# The upper critical field of a dirty two-band superconductor

## Premises

**Student:** Two bands have two diffusivities, and each diffusivity sets a field scale. Why isn't the upper critical field simply the larger of two one-band fields?

**Lecturer:** Because the pairing interaction couples the two gaps, so they have to appear together. We will derive the condition for that, and your rule will come out as the limit of vanishing interband coupling. We use SI units, with $e>0$, the flux quantum $\Phi_0=\pi\hbar/e$ and the reduced temperature $t=T/T_c$. The results hold under six premises.

1. There are two bands, $m=1,2$, with densities of states $N_m$ and spin-singlet $s$-wave gaps $\Delta_m$. The coupling constants are $\lambda_{mm'}=V_{mm'}N_{m'}$ with a symmetric interaction $V$, so $N_1\lambda_{12}=N_2\lambda_{21}$. All four are positive, and so is their determinant $w=\lambda_{11}\lambda_{22}-\lambda_{12}\lambda_{21}$.
2. The sample is a film, unbounded in the $xy$ plane, with insulating surfaces at $z=0$ and $z=d$. A uniform field $B=\mu_0H$ points along $z$.
3. Each band is dirty: its elastic scattering rate far exceeds $k_BT_c/\hbar$, and its mean free path is short compared with $\sqrt{\Phi_0/2\pi B}$. It obeys the Usadel equation with diffusivity $D_m$ in the plane and $D_{mz}$ across it. Impurity scattering between the bands is set to zero.
4. The coupling is weak. The interaction has one cutoff energy $E_c$, and we keep the leading order for $E_c\gg k_BT_c$ and $E_c\gg eD_mB$.
5. The field acts on the orbital motion, and the Zeeman energy is set to zero.
6. The transition is continuous. Hence $B_{c2}=\mu_0H_{c2}$ is the largest field at which the equations, linearized in the gaps, have a nonzero solution.

**Student:** If impurities don't carry electrons between the bands, where does the coupling enter?

**Lecturer:** In the gap equation. Write the Matsubara energies as $\omega_n=\pi k_BT(2n+1)$ with $n\ge0$, and let $\boldsymbol\Pi=\nabla+2\pi i\mathbf A/\Phi_0$, where $\mathbf A$ is the vector potential. The normal and anomalous Green's functions $g_m$ and $f_m$ satisfy $g_m^2+|f_m|^2=1$ and the Usadel equation

$$2\omega_nf_m-\hbar\sum_{\alpha=x,y,z}D_{m\alpha}\left(g_m\Pi_\alpha^2f_m-f_m\partial_\alpha^2g_m\right)=2\Delta_mg_m,\tag{1}$$

with $D_{mx}=D_{my}=D_m$ and $\partial_zf_m=0$ at the surfaces. This equation involves one band at a time. The self-consistency condition mixes them:

$$\Delta_m=2\pi k_BT\sum_{0<\omega_n<E_c}\ \sum_{m'}\lambda_{mm'}f_{m'}(\omega_n).\tag{2}$$

## Linearization and Landau levels

**Lecturer:** In the normal state $f_m=0$ and $g_m=1$. The normalization gives $g_m=1-|f_m|^2/2+\dots$, so to first order in the gaps we put $g_m=1$. The supercurrent is of second order too, so the field remains the applied one. Equation (1) becomes

$$\left[2\omega_n-\hbar D_m(\Pi_x^2+\Pi_y^2)-\hbar D_{mz}\partial_z^2\right]f_m=2\Delta_m.\tag{3}$$

**Student:** I expect trouble here. The bands diffuse at different rates, so their gaps should have different spatial profiles, and then (2) can't be reduced to algebra.

**Lecturer:** Look at where $D_m$ stands. It multiplies the operator $\Pi_x^2+\Pi_y^2$, which is the same for both bands. It therefore scales the eigenvalues and leaves the eigenfunctions alone. Take $\mathbf A=(0,Bx,0)$ and a function $e^{ik_yy}\varphi(x)$. Then

$$-(\Pi_x^2+\Pi_y^2)\ \to\ -\partial_x^2+q^2(x-x_0)^2,\qquad q=\frac{2\pi B}{\Phi_0}=\frac{2eB}{\hbar},$$

with $x_0=-k_y/q$. This is a harmonic oscillator with eigenvalues $(2\nu+1)q$, where $\nu=0,1,2,\dots$ Its ground state is $\varphi=\exp[-q(x-x_0)^2/2]$, and that width contains no diffusivity. Across the film, the boundary condition selects $\cos k_zz$ with $k_z=j\pi/d$ and $j=0,1,2,\dots$

These products form a complete set, and neither (2) nor (3) mixes different members of it. So we treat one mode at a time, and from now on $\Delta_m$ and $f_m$ denote its amplitudes. Since $\hbar q/2=eB$, equation (3) gives

$$f_m=\frac{\Delta_m}{\omega_n+(2\nu+1)eD_mB+\hbar D_{mz}k_z^2/2}.$$

Insert this into (2) and divide numerator and denominator by $2\pi k_BT$:

$$\Delta_m=\sum_{m'}\lambda_{mm'}K_{m'}\Delta_{m'},\qquad K_m=\sum_{n=0}^{n_c-1}\frac1{n+\frac12+x_m}.\tag{4}$$

Here $n_c\simeq E_c/2\pi k_BT$ is the number of Matsubara energies below the cutoff, and

$$x_m=\frac{(2\nu+1)eD_mB+\hbar D_{mz}k_z^2/2}{2\pi k_BT}.$$

For the lowest mode, $\nu=0$ and $k_z=0$, we have $x_1=h$ and $x_2=\eta h$, where

$$h=\frac{eD_1B}{2\pi k_BT}=\frac{\hbar D_1B}{2\Phi_0k_BT},\qquad \eta=\frac{D_2}{D_1}.\tag{5}$$

The letter $h$ denotes this reduced field throughout.

**Student:** You haven't shown that the lowest mode is the first to appear as the field comes down.

**Lecturer:** I will prove it once we have the matrix form of (4), because the same argument selects the right root. Until then we work with the lowest mode.

## The Matsubara sum and the critical temperature

**Lecturer:** The digamma function obeys $\psi(u+1)-\psi(u)=1/u$, so the sum in (4) telescopes:

$$K_m=\psi\left(n_c+\tfrac12+x_m\right)-\psi\left(\tfrac12+x_m\right).$$

Premise 4 means $n_c\gg1$ and $n_c\gg x_m$, so the first term becomes $\ln n_c$. In the second we add and subtract $\psi(\frac12)=-\ln4\gamma$, where $\gamma=\exp\gamma_E\approx$ 1.781 and $\gamma_E$ is Euler's constant. The result is

$$K_m=\ell(T)-U(x_m),\qquad \ell(T)=\ln\frac{2\gamma E_c}{\pi k_BT},\tag{6}$$

with

$$U(x)=\psi\left(\tfrac12+x\right)-\psi\left(\tfrac12\right)=\sum_{n=0}^\infty\left[\frac1{n+\frac12}-\frac1{n+\frac12+x}\right].$$

For $x\ge0$ each term of this series is increasing and concave, so $U$ is increasing and concave, with $U(0)=0$. Its initial slope is $\sum_n(n+\frac12)^{-2}=\pi^2/2$. For large $x$, the asymptotic form $\psi(u)\to\ln u$ gives $U(x)\to\ln4\gamma x$.

**Student:** The cutoff is still sitting in $\ell$. Won't the critical field depend on it?

**Lecturer:** We trade it for $T_c$. At $B=0$ both $K_m$ equal $\ell$, and (4) says that $1/\ell$ is an eigenvalue of the matrix $\lambda$. Define

$$\lambda_\pm=\lambda_{11}\pm\lambda_{22},\qquad \lambda_0=\sqrt{\lambda_-^2+4\lambda_{12}\lambda_{21}}.$$

The eigenvalues are $(\lambda_+\pm\lambda_0)/2$, and their product is $w$. As the temperature falls, $\ell$ grows, so the larger eigenvalue is reached first. With $\ell_c=\ell(T_c)$ we thus have

$$\ell_c=\frac2{\lambda_++\lambda_0},\qquad w\ell_c=\frac{\lambda_+-\lambda_0}2,\qquad 1-\lambda_+\ell_c+w\ell_c^2=0.\tag{7}$$

The second relation follows from the product of the eigenvalues, and the third is the characteristic equation. Since $\ell(T)=\ell_c-\ln t$, equation (6) turns into $K_m=\ell_c-X_m$, where

$$X_1=\ln t+U(h),\qquad X_2=\ln t+U(\eta h).\tag{8}$$

## The determinant

**Lecturer:** The homogeneous system (4) has a nonzero solution when

$$\det\begin{pmatrix}1-\lambda_{11}K_1&-\lambda_{12}K_2\\-\lambda_{21}K_1&1-\lambda_{22}K_2\end{pmatrix}=1-\lambda_{11}K_1-\lambda_{22}K_2+wK_1K_2=0.$$

Substitute $K_m=\ell_c-X_m$ and collect powers of the $X_m$:

$$\left(1-\lambda_+\ell_c+w\ell_c^2\right)+(\lambda_{11}-w\ell_c)X_1+(\lambda_{22}-w\ell_c)X_2+wX_1X_2=0.$$

**Student:** The first bracket vanishes by (7). But $\ell_c$ survives in the next two.

**Lecturer:** It appears there as $w\ell_c$, which (7) expresses through the coupling constants:

$$\lambda_{11}-w\ell_c=\frac{\lambda_0+\lambda_-}2,\qquad \lambda_{22}-w\ell_c=\frac{\lambda_0-\lambda_-}2.$$

Multiply the equation by $2/\lambda_0$ and restore (8). This gives the **Gurevich equation**

$$\boxed{a_0\,[\ln t+U(h)]\,[\ln t+U(\eta h)]+a_1\,[\ln t+U(h)]+a_2\,[\ln t+U(\eta h)]=0}\tag{9}$$

with the coefficients

$$a_0=\frac{2w}{\lambda_0},\qquad a_1=1+\frac{\lambda_-}{\lambda_0},\qquad a_2=1-\frac{\lambda_-}{\lambda_0}.\tag{10}$$

They satisfy $a_1+a_2=2$ and $a_1a_2=4\lambda_{12}\lambda_{21}/\lambda_0^2$. All three are positive, because $w>0$ and $|\lambda_-|<\lambda_0$. The cutoff now enters through $T_c$ and nowhere else.

## Which root, and which mode

**Student:** I don't accept that (9) defines a field yet. Put $\eta=1$, so that $X_1=X_2=X$. Then it reads $X(a_0X+2)=0$, which has two solutions.

**Lecturer:** To choose between them, make the problem symmetric. Set $u_m=\sqrt{N_m}\,\Delta_m$. By premise 1 this changes $\lambda$ into a symmetric matrix $\tilde\lambda$, with the same diagonal and with both off-diagonal elements equal to $\sqrt{\lambda_{12}\lambda_{21}}$. Multiplying (4) by $\tilde\lambda^{-1}$ gives $Mu=0$, where

$$M=\tilde\lambda^{-1}-\begin{pmatrix}K_1&0\\0&K_2\end{pmatrix}=\frac1{a_0}\begin{pmatrix}a_2+a_0X_1&-\sqrt{a_1a_2}\\-\sqrt{a_1a_2}&a_1+a_0X_2\end{pmatrix}.\tag{11}$$

For example, the first diagonal element is $\lambda_{22}/w-\ell_c+X_1$, and $(\lambda_{22}-w\ell_c)/w=a_2/a_0$. The left side of (9) is $a_0\det M$. The eigenvalues of $M$ are

$$\mu_\pm=\frac1{a_0}+\frac{X_1+X_2}2\pm\sqrt{\left(\frac{X_1-X_2}2+\frac{a_2-a_1}{2a_0}\right)^2+\frac{a_1a_2}{a_0^2}}.\tag{12}$$

At $B=0$ they are $\mu_-=\ln t$ and $\mu_+=\ln t+2/a_0$. Raising $B$ increases both $X_m$, which adds a positive definite matrix to $M$. By Weyl's monotonicity theorem both eigenvalues then increase, and they grow without bound because $U$ does.

So for each $t<1$ the eigenvalue $\mu_-$ crosses zero at a single field. For $t<\exp(-2/a_0)$ the eigenvalue $\mu_+$ starts out negative too, and supplies a second root. Since $\mu_+>\mu_-$, that root lies at a lower field. By premise 6, **$B_{c2}$ is the root of (9) with $\mu_-=0$**.

In your example this is $X=0$. For equal diffusivities we therefore get the one-band equation

$$\ln t+U(h)=0,\tag{13}$$

whatever the coupling constants are.

**Student:** And the higher modes?

**Lecturer:** At $B\ge B_{c2}$ the matrix $M$ of the lowest mode has no negative eigenvalue. A mode with $\nu>0$ or $k_z>0$ has larger $x_m$, so every term of $K_m$ in (4) is smaller. Its matrix is that of the lowest mode plus a positive diagonal matrix, and is therefore positive definite. It has no nonzero solution at or above $B_{c2}$.

**Student:** You also promised me my rule about the larger of two fields.

**Lecturer:** Let $\lambda_{12}\lambda_{21}\to0$ with $\lambda_{11}>\lambda_{22}$. Then $a_1\to2$ and $a_2\to0$, and $M$ becomes diagonal with elements $X_1$ and $X_2+2/a_0$. Define the transition temperature $T_2$ of the isolated second band by $\ell(T_2)=1/\lambda_{22}$. In this limit

$$\frac2{a_0}=\frac1{\lambda_{22}}-\frac1{\lambda_{11}}=\ln\frac{T_c}{T_2},$$

so the second element is $\ln(T/T_2)+U(\eta h)$. Each element vanishes on a one-band curve, and the smaller element vanishes at the larger of the two fields. That is your rule.

With finite coupling both gaps are nonzero, and we can say how they share the solution. The first row of $Mu=0$ gives $u_2/u_1=(a_2+a_0X_1)/\sqrt{a_1a_2}$. The condition $\det M=0$ reads $(a_2+a_0X_1)(a_1+a_0X_2)=a_1a_2$, so that $u_2^2/u_1^2=(a_2+a_0X_1)/(a_1+a_0X_2)$. The weight of band 2 is then

$$p_2=\frac{N_2\Delta_2^2}{N_1\Delta_1^2+N_2\Delta_2^2}=\frac{a_2+a_0X_1}{2+a_0(X_1+X_2)}.\tag{14}$$

At $T_c$ both $X_m$ vanish. Thus $a_1/2$ and $a_2/2$ are the weights of the two bands at the zero-field transition.

## The slope at the critical temperature

**Lecturer:** Near $T_c$ both $1-t$ and $h$ are small. To first order,

$$X_1=-(1-t)+\frac{\pi^2}2h,\qquad X_2=-(1-t)+\frac{\pi^2}2\eta h.$$

The product $X_1X_2$ is of second order. With $a_1+a_2=2$, equation (9) reduces to

$$2(1-t)=\frac{\pi^2}2(a_1+a_2\eta)h.$$

Insert (5), in which $T$ may be replaced by $T_c$ at this order. The field is linear in $T_c-T$, with slope

$$\left.\frac{dB_{c2}}{dT}\right|_{T_c}=-\frac{8\Phi_0k_B}{\pi^2\hbar\,(a_1D_1+a_2D_2)}.\tag{15}$$

In units with $\hbar=k_B=1$ its magnitude is $8\Phi_0/[\pi^2(a_1D_1+a_2D_2)]$.

**Student:** That is the slope of a single band with the average diffusivity $\bar D=(a_1D_1+a_2D_2)/2$. Why not put $\bar D$ into (13) and forget about the second band?

**Lecturer:** Because that gives a lower bound, which lies strictly below $B_{c2}$ for $T<T_c$ and $D_1\ne D_2$. Take the unit vector $(\sqrt{a_1/2},\sqrt{a_2/2})$ as a trial vector in (11). The constant part of $M$ annihilates it, so Rayleigh's variational principle and then the concavity of $U$ give

$$\mu_-\le\ln t+\frac{a_1}2U(h)+\frac{a_2}2U(\eta h)\le\ln t+U(\bar h),$$

where $\bar h=h\bar D/D_1$. The second inequality is strict when $\eta\ne1$ and $h>0$. Call $\bar B(T)$ the field at which the right side vanishes, which is your one-band curve. At that field $\mu_-$ is still negative, and since $\mu_-$ increases with $B$, we have $B_{c2}>\bar B$.

## Zero temperature

**Student:** How large can the difference get? At $T=0$ your $\ln t$ diverges, and so does $h$.

**Lecturer:** The divergences cancel. With $U(x)\to\ln4\gamma x$, the temperature drops out of (8):

$$X_m\to\ln\frac B{B_m},\qquad B_m=\frac{\Phi_0k_BT_c}{2\gamma\hbar D_m}.$$

Then $X_2-X_1=\ln\eta$ and $(X_1+X_2)/2=\ln(B/\sqrt{B_1B_2})$. From (10) we also have

$$\frac1{a_0}=\frac{\lambda_0}{2w},\qquad \frac{a_2-a_1}{2a_0}=-\frac{\lambda_-}{2w},\qquad \frac{a_1a_2}{a_0^2}=\frac{\lambda_{12}\lambda_{21}}{w^2}.$$

The square root in (12) no longer depends on $B$, so $\mu_-=0$ can be solved directly:

$$B_{c2}(0)=\frac{\Phi_0k_BT_c}{2\gamma\hbar\sqrt{D_1D_2}}\exp\frac G2,\tag{16}$$

$$G=\sqrt{\ln^2\eta+\frac{2\lambda_-}w\ln\eta+\frac{\lambda_0^2}{w^2}}-\frac{\lambda_0}w.$$

For $\eta=1$ we get $G=0$, the one-band value. Applying that to $\bar D$ and comparing with (15), your curve ends at

$$\bar B(0)=\frac{\Phi_0k_BT_c}{2\gamma\hbar\bar D}=\frac{\pi^2}{8\gamma}\,T_c\left|\frac{dB_{c2}}{dT}\right|_{T_c},\tag{17}$$

where $\pi^2/8\gamma\approx$ 0.693.

Now make band 2 dirtier at fixed $D_1$ and fixed couplings. The radicand in $G$ equals $(\ln\eta+\lambda_-/w)^2+4\lambda_{12}\lambda_{21}/w^2$, so the square root exceeds $-\ln\eta-\lambda_-/w$. Hence $G/2>-\frac12\ln\eta-a_1/a_0$, and

$$B_{c2}(0)>\frac{\Phi_0k_BT_c}{2\gamma\hbar D_2}\exp\left(-\frac{a_1}{a_0}\right).$$

This lower bound grows as $1/D_2$, and it applies as long as premises 3 and 4 hold, including $eD_1B_{c2}(0)\ll E_c$. The magnitude of the slope (15), meanwhile, stays below $8\Phi_0k_B/(\pi^2\hbar a_1D_1)$, which does not depend on $D_2$.

## A model film with a dirty π band

**Student:** Those are bounds. Show me the size of the effect for a definite ratio of diffusivities.

**Lecturer:** Take a model of a carbon-alloyed MgB₂ film, with the field along the $c$ axis, normal to the film. Band 1 is the σ band and band 2 is a dirty π band. All the parameters are assumed, so the results belong to the model and are not data on the material:

- The critical temperature is $T_c=$ 35 K.
- The intraband couplings are $\lambda_{11}=$ 0.3 and $\lambda_{22}=$ 0.15.
- The interband couplings are $\lambda_{12}=$ 0.06 and $\lambda_{21}=$ 0.04.
- The diffusivities are $D_1=$ 10 cm²/s and $D_2=$ 0.5 cm²/s, so that $\eta=$ 0.050.

These give $w=$ 0.0426 and $\lambda_0=$ 0.179. From (10), $a_0=$ 0.476, $a_1=$ 1.837 and $a_2=$ 0.163. The average diffusivity is $\bar D=$ 9.23 cm²/s, and the slope (15) has the magnitude 0.119 T/K. At zero temperature $G=$ −1.85, and (16) gives $B_{c2}(0)=$ 4.73 T.

In between, we solve $\mu_-=0$ numerically for $B_{c2}$, solve $\ln t+U(\bar h)=0$ for $\bar B$, and take the weight of the π band from (14).

Compared with your one-band curve $\bar B$, the two-band field $B_{c2}$ leaves $T_c$ with the same slope but lies higher at every lower temperature. The plot shows both against $t=T/T_c$ for the couplings above, with $T_c=$ 35 K, $D_1=$ 10 cm²/s and $D_2=$ 0.5 cm²/s. On cooling, $\bar B$ levels off at 2.88 T, whereas $B_{c2}$ bends upward at low temperature and reaches 4.73 T.

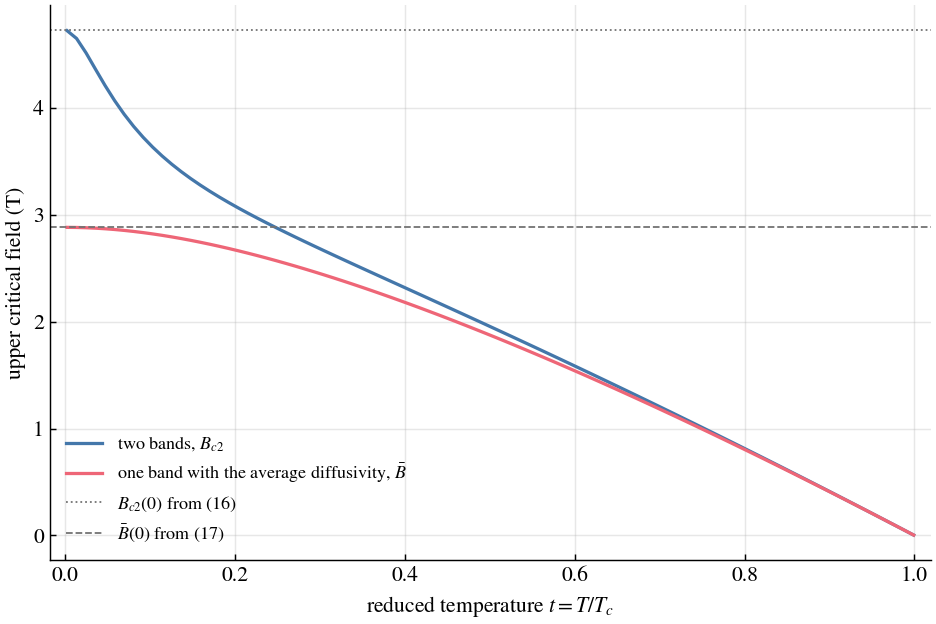

| $T$ (K) | $B_{c2}$ (T) | $\bar B$ (T) | $p_2$ |
|---|---|---|---|
| 35 | 0 | 0 | 0.0814 |
| 31.5 | 0.412 | 0.409 | 0.0854 |
| 21 | 1.59 | 1.54 | 0.103 |
| 10.5 | 2.68 | 2.45 | 0.147 |
| 3.50 | 3.66 | 2.82 | 0.254 |
| 0 | 4.73 | 2.88 | 0.389 |

**Student:** By choosing both $T_c$ and the couplings you have fixed the cutoff. Is premise 4 still respected?

**Lecturer:** Equations (6) and (7) give $E_c=(\pi k_BT_c/2\gamma)\exp\ell_c=$ 63.9 meV. The two ratios that premise 4 takes to be small are then $k_BT_c/E_c=$ 0.047 and, at the highest field, $eD_1B_{c2}(0)/E_c=$ 0.074. Both are below one tenth.

**Student:** Then what has the dirty π band done, compared with a film in which both bands have the diffusivity $D_1$?

**Lecturer:** It has multiplied the slope at $T_c$ by $D_1/\bar D=$ 1.08, and the zero-temperature field by $B_{c2}(0)/B_1=$ 1.78. The second factor is the larger because $U$ is concave: even our trial vector, which holds the weights at their $T_c$ values, gives a zero-temperature factor $\eta^{-a_2/2}=$ 1.28. The rest of the increase comes from the rise of the π-band weight on cooling, from 0.0814 at $T_c$ to 0.389 at $T=0$. For this model film $B_{c2}(0)$ equals 1.14 times $T_c|dB_{c2}/dT|_{T_c}$, which exceeds the one-band extrapolation (17) by a factor of 1.64.